# Milne temperature jump in a thick gray phonon film

## Result

A film of thickness $L$ lies between two black contacts at $T_h$ and $T_c$, with $\Delta T=T_h-T_c>0$. Its phonons are gray with mean free path $\Lambda$. Let $q$ be the heat flux, $k$ the bulk conductivity and $k_{\rm eff}=qL/\Delta T$. Define

$$
\beta=1-\frac1\pi\int_0^\infty \ln\!\left[\frac{3(1+y^2)(y-\arctan y)}{y^3}\right]\frac{dy}{y^2}.
$$

The value is $\beta=$ 0.7104. With $s=L/\Lambda$ and

$$
F=\frac{1}{1+2\beta\Lambda/L},\qquad
\varepsilon=\frac{(\beta-1/\sqrt3)\,e^{-s}}{s+2\beta},
$$

the effective conductivity obeys

$$
F\;\le\;\frac{k_{\rm eff}}{k}\;\le\;\frac{F}{1-2\varepsilon}.
$$

Hence $k_{\rm eff}/k=1/(1+2\beta\Lambda/L)$, with $2\beta=$ 1.4209, up to a relative correction that falls at least as fast as $e^{-L/\Lambda}$. Each contact acts as if the film were longer by $\beta\Lambda$. The straight interior temperature profile, extended to a contact, misses the contact temperature by $\beta\Lambda$ times the interior gradient; this is the Milne temperature jump.

The plot below shows the two bounds on $k_{\rm eff}/k$ against $L/\Lambda$, with both axes logarithmic. The exact value lies between the curves, which are visibly apart for thin films and merge as the film thickens. At $L=\Lambda$ the upper bound exceeds the lower by 4.2 %.

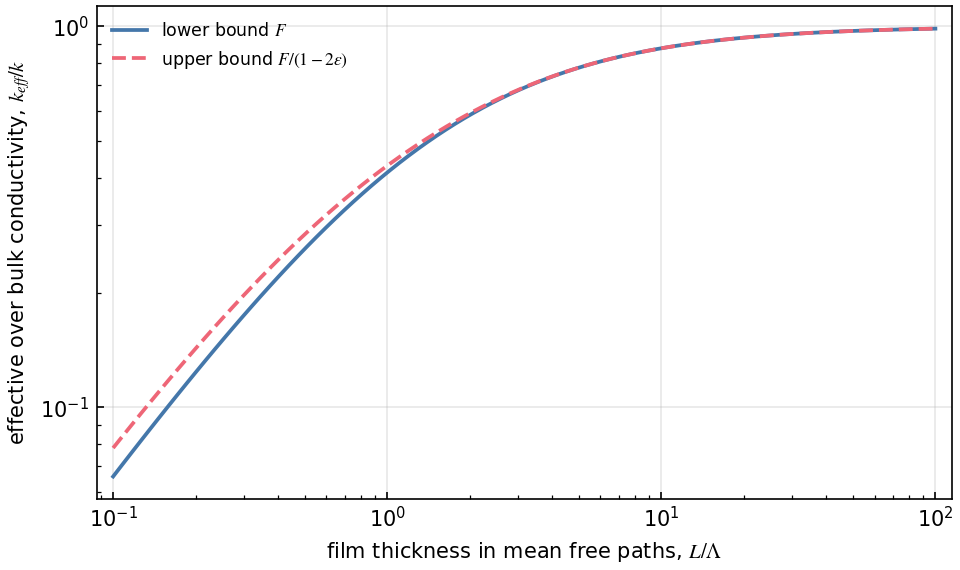

## Premises and conventions

1. The state is steady and varies along $x$ alone, $0<x<L$. The hot contact is at $x=0$.
2. All phonons have one speed $v$ and one mean free path $\Lambda$. Scattering is isotropic and conserves energy.
3. The volumetric heat capacity $C$ is constant between $T_c$ and $T_h$. The local temperature $T(x)$ is defined by the local energy density.
4. A black contact absorbs every phonon that reaches it and emits isotropically at its own temperature.

Let $\mu$ be the cosine of the angle between the phonon direction and $+x$. Measured from equilibrium at $T_c$, the energy density per solid angle is written $(C\Delta T/4\pi)\,\psi$. With $\tau=x/\Lambda$, the Boltzmann equation becomes

$$
\mu\,\partial_\tau\psi+\psi=\phi(\tau),\qquad \phi=\tfrac12\int_{-1}^{1}\psi\,d\mu=\frac{T-T_c}{\Delta T},
\tag{1}
$$

with $\psi(0,\mu)=1$ for $\mu>0$ and $\psi(s,\mu)=0$ for $\mu<0$. The heat flux is

$$
q=vC\,\Delta T\,J,\qquad J=\tfrac12\int_{-1}^1\mu\,\psi\,d\mu .
\tag{2}
$$

Averaging (1) over $\mu$ gives $dJ/d\tau=0$.

The function $\tau-\mu$ solves (1), since $\mu+(\tau-\mu)=\tau$ is its own average. Its flux is $J=-1/3$ for a unit gradient in $\tau$. Fourier's law for this linear solution therefore has $k=Cv\Lambda/3$, and (2) gives

$$
\frac{k_{\rm eff}}{k}=\frac{vCJL}{Cv\Lambda/3}=\frac{sJ}{1/3} .
\tag{3}
$$

The proof constructs a half-space solution, joins two copies of it into a film solution, and bounds the mismatch.

## Step 1: a factorisation

For complex $p$ outside the real cuts $|p|\ge1$, define

$$
\lambda(p)=1-\int_0^1\frac{d\mu}{1-p^2\mu^2}=1-\frac{\operatorname{artanh}p}{p},
\qquad
A(p)=\frac{p^2-1}{p^2}\lambda(p)=(1-p^2)\int_0^1\frac{\mu^2\,d\mu}{1-p^2\mu^2}.
$$

The last integral has no zero. With $z=p^2$, its imaginary part is $\operatorname{Im}z\int_0^1\mu^4|1-z\mu^2|^{-2}d\mu$, which is nonzero for nonreal $z$; for real $z<1$ the integrand is positive for $\mu>0$. So $A$ is analytic and free of zeros in the cut plane. It is even, $A(0)=1/3$, and $A\to1$ at infinity. On the imaginary axis,

$$
A(iy)=\frac{(1+y^2)(y-\arctan y)}{y^3}>0 .
$$

For $\operatorname{Re}p>0$ define

$$
\ln X(p)=\frac p\pi\int_0^\infty\frac{\ln A(iy)}{p^2+y^2}\,dy
=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\ln A(iy)}{p-iy}\,dy .
\tag{4}
$$

The two forms agree because $A$ is even. The function $\ln A(iy)$ is smooth and falls as $1/|y|$, and its derivative falls as $1/y^2$. The Cauchy integral (4) therefore has continuous boundary values on the imaginary axis, and $X\to1$ at infinity in the closed right half-plane.

Put $p=\sigma+i\eta$ and $p'=\sigma-i\eta$ with $\sigma>0$. Adding the two integrals gives

$$
\ln X(p)+\ln X(p')=\frac1\pi\int_{-\infty}^\infty\frac{\sigma\,\ln A(iy)}{\sigma^2+(\eta-y)^2}\,dy
\;\longrightarrow\;\ln A(i\eta)\quad(\sigma\to0^+),
$$

by the Poisson kernel. Thus $X(i\eta)X(-i\eta)=A(i\eta)$. Setting $X(p)=A(p)/X(-p)$ for $\operatorname{Re}p<0$ extends $X$ continuously across the axis, hence analytically by Morera's theorem. The extended $X$ is analytic and free of zeros outside $(-\infty,-1]$, and

$$
A(p)=X(p)X(-p),\qquad X(0)=\sqrt{A(0)}=\frac1{\sqrt3}.
\tag{5}
$$

## Step 2: the half-space function

Define

$$
\Phi(p)=\frac{1+p}{\sqrt3\,p^2X(p)}=-\frac{X(-p)}{\sqrt3\,(1-p)\,\lambda(p)} .
\tag{6}
$$

The second form follows from (5) and $A=(p^2-1)\lambda/p^2$.

**Pole at the origin.** Since $X(0)=1/\sqrt3$,

$$
\Phi(p)=\frac1{p^2}+\frac{1-\ell}{p}+O(1),\qquad \ell=\left.\frac{d\ln X}{dp}\right|_{0}.
$$

To find $\ell$, use $\frac p\pi\int_0^\infty\frac{dy}{p^2+y^2}=\frac12$ for $p>0$, so that

$$
\frac{\ln X(p)-\ln X(0)}{p}=\frac1\pi\int_0^\infty\frac{\ln[A(iy)/A(0)]}{p^2+y^2}\,dy .
$$

The expansion $A(iy)/A(0)=1+\tfrac25y^2+O(y^4)$ makes $\ln[A(iy)/A(0)]/y^2$ bounded near $y=0$, and this function is integrable at infinity. Letting $p\to0^+$ gives $\ell=\frac1\pi\int_0^\infty\ln[A(iy)/A(0)]\,y^{-2}dy$. Therefore $1-\ell=\beta$.

**Cut.** At $p=-u+i0$ with $u>1$,

$$
\lambda=1-\frac{\operatorname{arcoth}u}{u}+\frac{i\pi}{2u}.
$$

From the second form in (6), $\operatorname{Im}\Phi(-u+i0)=\pi w(u)$ with

$$
w(u)=\frac{X(u)}{2\sqrt3\,u(1+u)\left[\left(1-\dfrac{\operatorname{arcoth}u}{u}\right)^2+\dfrac{\pi^2}{4u^2}\right]}>0 .
$$

At $p=-1$ the divergence of $\lambda$ makes $\Phi$ vanish, and at infinity $\Phi=O(1/|p|)$. Cauchy's formula then contains the pole and the cut alone:

$$
\Phi(p)=\frac1{p^2}+\frac\beta p-\int_1^\infty\frac{w(u)}{p+u}\,du .
$$

Term by term, this is the Laplace transform of

$$
m(\tau)=\tau+\beta-r(\tau),\qquad r(\tau)=\int_1^\infty w(u)e^{-u\tau}\,du .
\tag{7}
$$

As $p\to+\infty$, (6) gives $p\Phi\to1/\sqrt3$, while the Cauchy form gives $p\Phi\to\beta-r(0)$. Hence $r(0)=\beta-1/\sqrt3$. Since $w>0$ and $u\ge1$,

$$
0<r(\tau)\le\left(\beta-\frac1{\sqrt3}\right)e^{-\tau}.
\tag{8}
$$

**Transport property.** Write $E_n(x)=\int_0^1\mu^{n-2}e^{-x/\mu}d\mu$. The claim is

$$
m(\tau)=\tfrac12\int_0^\infty E_1(|\tau-t|)\,m(t)\,dt\qquad(\tau>0).
\tag{9}
$$

Set $m=0$ for $\tau<0$, and let $f(\tau)$ be $m(\tau)$ minus the integral in (9), for all real $\tau$. The two-sided Laplace transform of $\tfrac12E_1(|\tau|)$ is

$$
\int_0^1\frac{d\mu}{2\mu}\,\frac{2\mu}{1-p^2\mu^2}=1-\lambda(p).
$$

So, for $0<\operatorname{Re}p<1$, the transform of $f$ is

$$
\Phi(p)\lambda(p)=-\frac{X(-p)}{\sqrt3\,(1-p)} .
$$

This is analytic for all $\operatorname{Re}p<1$ and $O(1/|p|)$ there. The function $f$ is locally of bounded variation and continuous for $\tau\neq0$, so the inversion integral returns it. For $\tau>0$ the contour closes to the left, where Jordan's lemma and analyticity give $f(\tau)=0$. This proves (9).

## Step 3: directions in the half-space

Define the distribution with no incoming phonons at $\tau=0$:

$$
g(\tau,\mu)=\begin{cases}
\displaystyle\int_0^\tau m(t)\,e^{-(\tau-t)/\mu}\,\frac{dt}{\mu}, & \mu>0,\\
\displaystyle\int_\tau^\infty m(t)\,e^{-(t-\tau)/|\mu|}\,\frac{dt}{|\mu|}, & \mu<0.
\end{cases}
$$

Differentiation gives $\mu\,\partial_\tau g+g=m$. The average of $g$ is the right side of (9), hence $m$. So $g$ solves (1). Write

$$
g(\tau,\mu)=\tau-\mu+\beta+\rho(\tau,\mu).
$$

Inserting (7) and integrating the linear part gives

$$
\rho=\begin{cases}
\displaystyle(\mu-\beta)e^{-\tau/\mu}-\int_0^\tau r(t)e^{-(\tau-t)/\mu}\frac{dt}{\mu}, & \mu>0,\\
\displaystyle-\int_\tau^\infty r(t)e^{-(t-\tau)/|\mu|}\frac{dt}{|\mu|}, & \mu<0.
\end{cases}
\tag{10}
$$

By linearity $\rho$ also solves (1), with average $-r$. Its flux is constant. By (8) and (10), $\rho$ is bounded and tends to zero for each $\mu\ne0$ as $\tau\to\infty$, so dominated convergence makes this constant flux zero. For $\mu<0$, (8) also gives

$$
-\left(\beta-\frac1{\sqrt3}\right)e^{-\tau}\le\rho(\tau,\mu)\le0 .
\tag{11}
$$

## Step 4: joining two contacts

Let $D=s+2\beta$ and define in the film

$$
\tilde\psi(\tau,\mu)=1-\frac{\tau-\mu+\beta}{D}-\frac{\rho(\tau,\mu)}{D}+\frac{\rho(s-\tau,-\mu)}{D}.
\tag{12}
$$

Equation (1) keeps its form under $\tau\to s-\tau$, $\mu\to-\mu$, so every term solves (1). The $\rho$ terms carry no flux. The linear term gives

$$
\tilde J=\frac1D\cdot\tfrac12\int_{-1}^1\mu^2\,d\mu=\frac{1/3}{D}.
\tag{13}
$$

Since $g(0,\mu)=0$ for $\mu>0$, one has $\rho(0,\mu)=\mu-\beta$ there. The incoming values of (12) follow:

- At $\tau=0$, $\mu>0$: $\tilde\psi=1+\rho(s,-\mu)/D$.
- At $\tau=s$, $\mu<0$: $\tilde\psi=1-(s-\mu+\beta)/D-\rho(s,\mu)/D+(-\mu-\beta)/D=-\rho(s,\mu)/D$.

Let $\psi$ be the true film solution and $\delta=\psi-\tilde\psi$. Then $\delta$ solves (1). By (11), its incoming values lie in $[0,\varepsilon]$ at the hot contact and in $[-\varepsilon,0]$ at the cold contact.

## Step 5: positivity and the error bound

Integrating (1) along each direction and averaging gives, for bounded incoming values,

$$
\phi(\tau)=S(\tau)+\tfrac12\int_0^sE_1(|\tau-t|)\,\phi(t)\,dt,
$$

where $S$ is the average of the attenuated incoming distribution. The kernel is positive. Its integral over $t$ is

$$
1-\tfrac12E_2(\tau)-\tfrac12E_2(s-\tau)\le1-E_2(s/2)<1,
$$

because $E_2$ is convex. The Neumann series therefore converges to the unique bounded solution. If all incoming values are nonnegative, then $S\ge0$, so $\phi\ge0$ and $\psi\ge0$.

This fixes how the flux responds to the contacts:

- Nonnegative incoming values at $\tau=0$ and none at $\tau=s$ give $J=\tfrac12\int_0^1\mu\psi(s,\mu)d\mu\ge0$.
- Nonpositive incoming values at $\tau=s$ and none at $\tau=0$ give $\psi\le0$ and $J=\tfrac12\int_{-1}^0\mu\psi(0,\mu)d\mu\ge0$.

By linearity, $J$ does not fall when incoming values rise at $\tau=0$ or drop at $\tau=s$. So the flux $J_\delta$ of $\delta$ is at least zero. It is at most the flux for incoming values $\varepsilon$ at $\tau=0$ and $-\varepsilon$ at $\tau=s$. The solution for those values is $2\varepsilon\psi-\varepsilon$, with flux $2\varepsilon J$. Hence

$$
0\le J-\tilde J\le2\varepsilon J .
$$

Also $2\varepsilon\le(\beta-1/\sqrt3)/\beta<1$, so

$$
\tilde J\le J\le\frac{\tilde J}{1-2\varepsilon}.
$$

Since $F=s/D$, equations (3) and (13) give $J/\tilde J=(k_{\rm eff}/k)/F$, and the stated bounds follow. $\blacksquare$

**Temperature profile.** Averaging (12) yields

$$
\frac{T-T_c}{\Delta T}=1-\frac{\tau+\beta}{D}+\frac{r(\tau)-r(s-\tau)}{D}+\bar\delta(\tau),\qquad|\bar\delta|\le\varepsilon .
$$

The bound on $\bar\delta$, the average of $\delta$, follows from positivity by comparison with the constant solutions $\pm\varepsilon$. The straight part, extended to $\tau=0$, lies $\beta\Delta T/D$ below $T_h$. The local temperature at the face is higher than this extension: because $\beta-r(0)=1/\sqrt3$, its drop from $T_h$ is $\Delta T/(\sqrt{3}\,D)$, to within $2\varepsilon\Delta T$.

## Illustration: a germanium layer

Take a germanium layer with $L=$ 1000 nm at a mean temperature of 300 K, between black contacts that differ by $\Delta T=$ 1 K. The compiled conductivity is $k=$ 58 W/(m K) (Ioffe Institute, temperature not stated); the model assigns it to the layer at this temperature. The gray mean free path is an assumed parameter, $\Lambda=$ 200 nm. The results below are those of this gray model.

The thickness in mean free paths is $s=$ 5, so

$$
F=\frac{1}{1+2\beta/s}=0.7787.
$$

| Quantity | Value |
|---|---|
| Effective conductivity $kF$ | 45.2 W/(m K) |
| Heat flux $kF\Delta T/L$ | 4.52 × 10⁷ W/m² |
| Extrapolation length $\beta\Lambda$ at each contact | 142 nm |
| Extrapolated jump $\beta\Delta T/D$ at each contact | 0.111 K |
| Local drop at each face, $\Delta T/(\sqrt{3}\,D)$ | 0.0899 K |
| Upper bound on the relative correction, $2\varepsilon/(1-2\varepsilon)$ | 0.028 % |

The effective conductivity of the model layer is $k_{\rm eff}=$ 45.2 W/(m K), compared with the bulk value of 58 W/(m K).